# Name the zero

A homogeneous, achiral model film contains two in-plane oscillators: a weak one at 0.10 hartree, directed at 30°, and a strong one at 0.13 hartree, directed at 0°. Its circular dichroism $A_L-A_R$ is calculated for one passage of light, without reflections. The weak oscillator keeps its width $\gamma_1=0.005$ hartree; only the strong one's width $\gamma_2$ is changed.

For small anisotropy,

$$A_L-A_R\simeq\tfrac12\,ab\,\sin2(\alpha-\beta),$$

where $a$ is the linear dichroism with absorption axis $\alpha$, and $b$ the linear birefringence with slow axis $\beta$. **Which factor vanishes at the blue notch in panel (a): $a$, $b$ or the sine? Will the orange curve have such a notch at higher energy?**

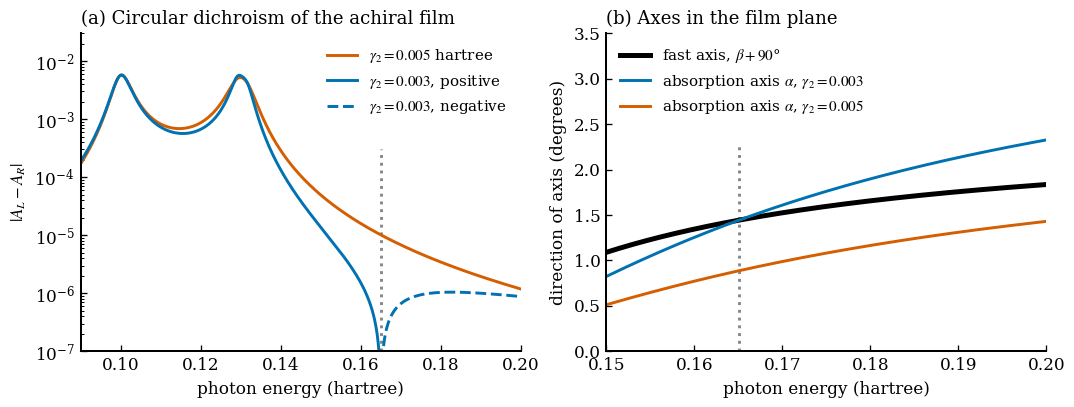

## Reading the crossing

Follow the dotted line into panel (b). The blue absorption axis meets the black fast axis there, so $\alpha-\beta=90^\circ$ and the sine is zero. Both axes pass smoothly through this point. Had $a$ or $b$ gone through zero and reversed, its axis would have jumped by 90°.

The order of the curves also gives the sign. Where blue lies below black, $\alpha-\beta$ is slightly less than 90° and the signal is positive. Beyond the crossing the order is reversed, and panel (a) continues with the dashed branch.

The zero does not depend on the weak-anisotropy formula. With shared axes, the film's response at this photon energy has a mirror plane containing the beam. That mirror exchanges left and right circular light, so both must be absorbed equally.

## Why the axes meet

Above both resonances, each oscillator pulls the fast axis and the absorption axis towards its own direction, but with different weights. For oscillator $j$, with resonance $\omega_j$, the ratio of its absorptive to its dispersive weight has magnitude

$$\frac{\gamma_j\omega}{\omega^2-\omega_j^2}.$$

When this ratio is the same for both oscillators, the two weighted directions coincide:

$$\omega^2=\frac{\gamma_1\omega_2^2-\gamma_2\omega_1^2}{\gamma_1-\gamma_2}.$$

For $\gamma_2=0.003$ hartree this gives $\omega^2=0.02725$ hartree², which is where the dotted line stands.

Now compare the orange and blue heights on that line. Far from resonance, absorption is nearly proportional to width, so the broader strong oscillator absorbs about $5/3$ as much. It holds the absorption axis closer to its own 0° direction, and the small tilt should shrink to about $3/5$. The two heights confirm this. The fast axis, drawn for the narrower width, hardly moves, because dispersion here depends only weakly on damping.

The orange curve therefore gets no notch, at any finite energy above the resonances. With $\gamma_1=\gamma_2$, the two ratios could be equal only if the resonances themselves coincided. Its signal fades as the photon energy rises, but the axes never become shared.